# Closing the Γ–L offset of a germanium–tin film by biaxial strain

Let $E_\Gamma$ and $E_L$ be the conduction-band minima at Γ and L, and let

$$\Delta = E_\Gamma - E_L .$$

The film is indirect for $\Delta>0$ and direct for $\Delta<0$, provided that every other conduction minimum lies above these two. Tensile strain is positive. The film is a cubic crystal with its cube axes along $x$, $y$ and $z$, a free surface normal to $z$, equal in-plane strains $\varepsilon$ along $x$ and $y$, and no shear.

## 1. From stretching to an energy shift

**Predict:** the film is stretched in its plane. What does its free surface do to the volume change?

Zero normal stress requires $C_{11}\varepsilon_{zz}+2\varepsilon C_{12}=0$. With $\kappa=C_{12}/C_{11}$,

$$\varepsilon_{zz}=-2\kappa\varepsilon,\qquad \operatorname{Tr}\boldsymbol\varepsilon=2(1-\kappa)\varepsilon .$$

For $0<\kappa<1$ the film contracts along its normal and cancels part of the in-plane dilation. Mechanical stability of a cubic crystal guarantees $\kappa<1$.

To first order in strain, the nondegenerate Γ minimum shifts by $a_\Gamma\operatorname{Tr}\boldsymbol\varepsilon$. An L valley with unit axis $\mathbf n$ shifts by $\Xi_d\operatorname{Tr}\boldsymbol\varepsilon+\Xi_u\,\mathbf n\cdot\boldsymbol\varepsilon\,\mathbf n$. Each of the four axes has squared components 1/3, so the last factor is $\operatorname{Tr}\boldsymbol\varepsilon/3$ in all four valleys. They stay degenerate and share the potential $a_L=\Xi_d+\Xi_u/3$.

Take $a_\Gamma<a_L$, both defined against one energy reference, and write $A=a_L-a_\Gamma=|a_\Gamma-a_L|$. Then

$$\Delta(\varepsilon)=\Delta_0-K\varepsilon,\qquad K=2(1-\kappa)A,$$

and the offset closes at

$$\boxed{\varepsilon_c=\frac{\Delta_0}{2|a_\Gamma-a_L|\,(1-C_{12}/C_{11})}}$$

The sign of $\Delta_0$ carries through. A film that is indirect when relaxed needs tension $\varepsilon>\varepsilon_c>0$. A film that is direct when relaxed has $\varepsilon_c<0$ and stays direct until compression passes that value.

## 2. What dimensional analysis fixes

**Predict:** if $\Delta_0$ and $A$ both double, how does $\varepsilon_c$ change?

It does not change. The inputs are two energies and one pure number, so the dimensionless strain must have the form $\varepsilon_c=F(\Delta_0/A,\kappa)$. Linearity in $\Delta_0$ reduces this to

$$\varepsilon_c=\frac{\Delta_0}{A}\,\varphi(\kappa),$$

and the elastic calculation supplies $\varphi=1/[2(1-\kappa)]$. Film thickness cannot enter at given strain, because the list of inputs contains no second length with which to form a ratio.

## 3. Small and large elastic ratio

Split the result into two parts:

$$\varepsilon_c=\frac12\,\frac{\Delta_0}{A}\left(1+\frac{\kappa}{1-\kappa}\right).$$

The first term is the strain needed without normal contraction. The second is the extra strain that compensates for the contraction.

- For $\kappa\ll1$, the bracket is $1+\kappa+\kappa^2+\dots$
- For $\kappa\to1$, the bracket grows as $1/(1-\kappa)$, because stretching then leaves the volume unchanged to first order.
- The two terms are equal at $\kappa=1/2$.

The logarithmic sensitivity $d\ln|\varepsilon_c|/d\ln\kappa=\kappa/(1-\kappa)$ reaches one at the same point. For an assumed $\kappa=0.37$, the model film lies below this crossover, and its bracket equals 1.59.

## 4. Small and large offset

The linear formula is a pure power law in $\Delta_0$ and in $K$. Add a quadratic term with $B>0$:

$$\Delta=\Delta_0-K\varepsilon-B\varepsilon^2 .$$

**Predict:** for $\Delta_0>0$, does this term raise or lower the closing strain?

It lowers it, since it helps tension to reduce $\Delta$. Set $\varepsilon=w\Delta_0/K$ and $b=B\Delta_0/K^2$. The condition $1-w-bw^2=0$ has the root that joins the linear result,

$$w=\frac{2}{1+\sqrt{1+4b}} .$$

Its limits for $\Delta_0>0$ are

$$\varepsilon\simeq\frac{\Delta_0}{K}\left(1-\frac{B\Delta_0}{K^2}\right)\quad(b\ll1),$$

$$\varepsilon\simeq\sqrt{\frac{\Delta_0}{B}}-\frac12\,\frac{K}{B}\quad(b\gg1).$$

The leading forms meet at $b=1$, that is, at $\Delta_0=K^2/B$ or $K=\sqrt{B\Delta_0}$. Large $K$ therefore belongs to the linear regime and small $K$ to the quadratic one. If $B$ is held fixed, the divergence at $\kappa\to1$ is replaced by the finite strain $\sqrt{\Delta_0/B}$.

For numbers, assume $a_\Gamma=-8$ eV and $a_L=-1.5$ eV, which give $K=8.19$ eV. Assume also a tin-free offset $D=0.14$ eV and a curvature $B=100$ eV. The tin-free model film closes its offset at 1.71 percent tension in linear theory. With the quadratic term, $b=0.209$ and the closing strain is 1.45 percent.

## 5. Tin against residual compression

Now let the film contain a tin fraction $x$. The model takes $K$ independent of $x$ and the relaxed offset as

$$\Delta_0(x)=D-sx,$$

with an assumed slope $s=2$ eV per unit tin fraction. Let the buffer have the lattice parameter of the tin-free film, and let the relaxed alloy's parameter be larger by the factor $1+\eta x$, with an assumed $\eta=0.15$. If the film retains a fraction $\rho$ of the coherent mismatch strain, then

$$\varepsilon_r=-\rho\,\frac{\eta x}{1+\eta x}=-\rho\eta x(1-\eta x+\dots).$$

**Predict:** tin lowers the relaxed offset but also increases the compression. Which effect wins?

In linear deformation theory,

$$\Delta(x,\rho)=D-sx+K\rho\,\frac{\eta x}{1+\eta x}.$$

The derivative with respect to $x$ is $-s+K\rho\eta/(1+\eta x)^2$. Here $K\eta=1.23$ eV is smaller than $s$, so tin lowers the offset for every $\rho$ between zero and one.

**Small and large tin fraction.** Define $S=s-K\rho\eta$. For small $\eta x$,

$$\Delta\simeq D-Sx-K\rho\eta^2x^2 .$$

The tin-free offset dominates for $x\ll D/S$. For $x\gg D/S$, still with $\eta x\ll1$, the term $-Sx$ dominates and $D$ is its correction. The zero between them lies at

$$x_c\simeq\frac DS\left(1-\frac{K\rho\eta^2}{S}\frac DS\right).$$

A relaxed model film becomes direct at 7 percent tin. With an assumed retained fraction $\rho=0.4$, the crossing moves to 9.24 percent.

**Small and large retained fraction.** At fixed $x$ with $\Delta_0<0$, the two contributions balance at

$$\rho_c=\frac{(sx-D)(1+\eta x)}{K\eta x}.$$

The film is direct for $\rho<\rho_c$ and, if $\rho_c<1$, indirect for $\rho_c<\rho\le1$.

## 6. The film with 8 percent tin

**Predict:** this composition lies between the two crossings just found. Is the compressed film direct?

| Quantity in the model | Value |
|---|---|
| Relaxed offset $\Delta_0$ | −20 meV |
| Closing strain $\varepsilon_c$ | −0.244 percent |
| Residual strain $\varepsilon_r$ | −0.474 percent |
| Offset under compression | 18.8 meV |
| Balancing fraction $\rho_c$ | 0.206 |

The compressed film is indirect, although the same alloy is direct when relaxed. Its residual compression exceeds what its negative offset can absorb.

The added tension that restores $\Delta=0$ is

$$\varepsilon_c-\varepsilon_r=\frac{\Delta(\varepsilon_r)}K,$$

or 0.230 percent. The quadratic term of Section 4 would change the compressed offset by −2.25 meV, which leaves its sign unchanged.

## 7. The thermal scale

The share of electrons at Γ depends on the offset and on the thermal energy $k_BT$. Assume parabolic valleys with strain-independent masses and a carrier density low enough for Boltzmann statistics at each temperature considered. Four L valleys with density-of-states mass $m_L$ each and one Γ valley with mass $m_\Gamma$ give the Γ fraction of the electrons in these valleys:

$$f_\Gamma=\frac{1}{1+g\,e^{\Delta/k_BT}},\qquad g=4\left(\frac{m_L}{m_\Gamma}\right)^{3/2}.$$

**Predict:** are half of these electrons at Γ when the band edges cross?

At $\Delta=0$ the fraction is $1/(1+g)$, which is one half if $g=1$. Assumed masses of 0.22 and 0.04 free-electron masses for L and Γ give $g=51.6$ and a fraction of 1.90 percent. Equal populations require

$$\varepsilon_{1/2}=\varepsilon_c+\frac{k_BT}{K}\ln g .$$

With $y=g\,e^{\Delta/k_BT}$, the two sides of this crossover are

$$f_\Gamma=\frac1y-\frac1{y^2}+\dots\quad(y\gg1),\qquad f_\Gamma=1-y+\dots\quad(y\ll1).$$

At 300 K the strain scale $k_BT/K$ is 0.316 percent. Each such step of tension multiplies the Γ-to-L population ratio by $e$. The half-population strain is 1.00 percent, on the tensile side.

Temperature has its own two regimes at fixed $\Delta>0$. For $k_BT\ll\Delta$, the Γ fraction vanishes exponentially. For $k_BT\gg\Delta$,

$$f_\Gamma\simeq\frac1{1+g}-\frac{g}{(1+g)^2}\frac{\Delta}{k_BT}.$$

The energies match at $T=\Delta/k_B$, which is 219 K for the compressed film.

## 8. A last prediction

Suppose further relaxation halves the retained mismatch fraction. Does the film become direct, and does its Γ population jump?

The new fraction, 0.200, lies below $\rho_c$, so the model film becomes direct with $\Delta=-0.577$ meV. The Γ population rises from 0.926 to 1.94 percent. There is no jump: $f_\Gamma$ is a smooth function of $\Delta/k_BT$, and the sign change of $\Delta$ marks the crossing of band edges, while $y=1$ marks the crossing of populations.

How far apart in strain do the band edges and the populations cross? The plot shows the shares of electrons in the Γ valley and in the four L valleys against in-plane strain, for the film with 8 percent tin at 300 K. At $\varepsilon_c=-0.244$ percent the band edges cross while nearly all electrons are still at L, and the two smooth curves meet only at $\varepsilon_{1/2}=1.00$ percent.

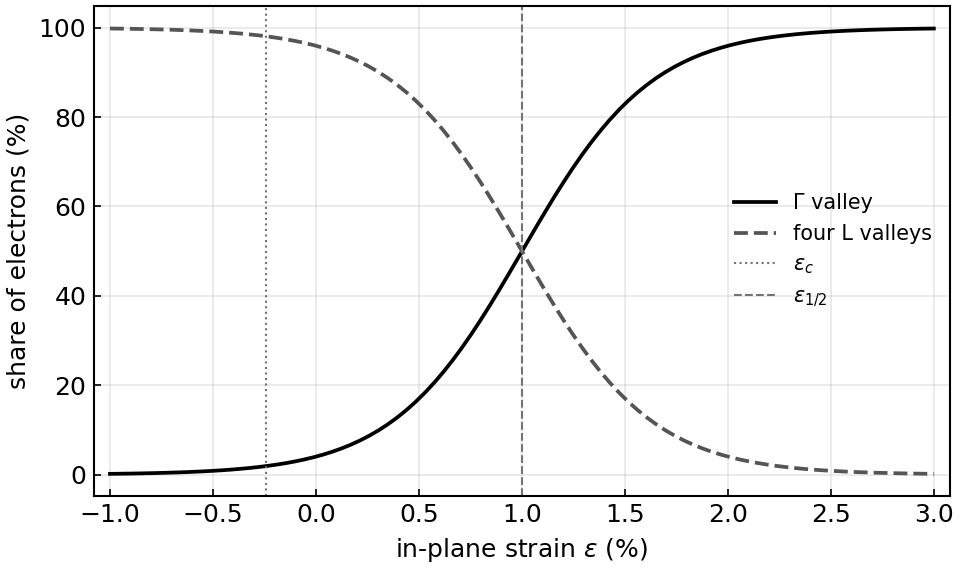

The crossovers can be collected as follows:

| Parameter varied | Competing effects | Crossover |
|---|---|---|
| $\kappa$ | in-plane dilation and contraction cost | $\kappa=1/2$ |
| $\Delta_0>0$ or $K$ | linear and quadratic strain shifts | $B\Delta_0=K^2$ |
| $x$ | tin-free offset and net tin shift | $x\simeq D/S$ |
| $\rho$ | relaxed offset and compression | $\rho=\rho_c$ |
| $\varepsilon$ | L and Γ populations | $\varepsilon=\varepsilon_{1/2}$ |
| $T$ at $\Delta>0$ | offset and thermal energy | $k_BT=\Delta$ |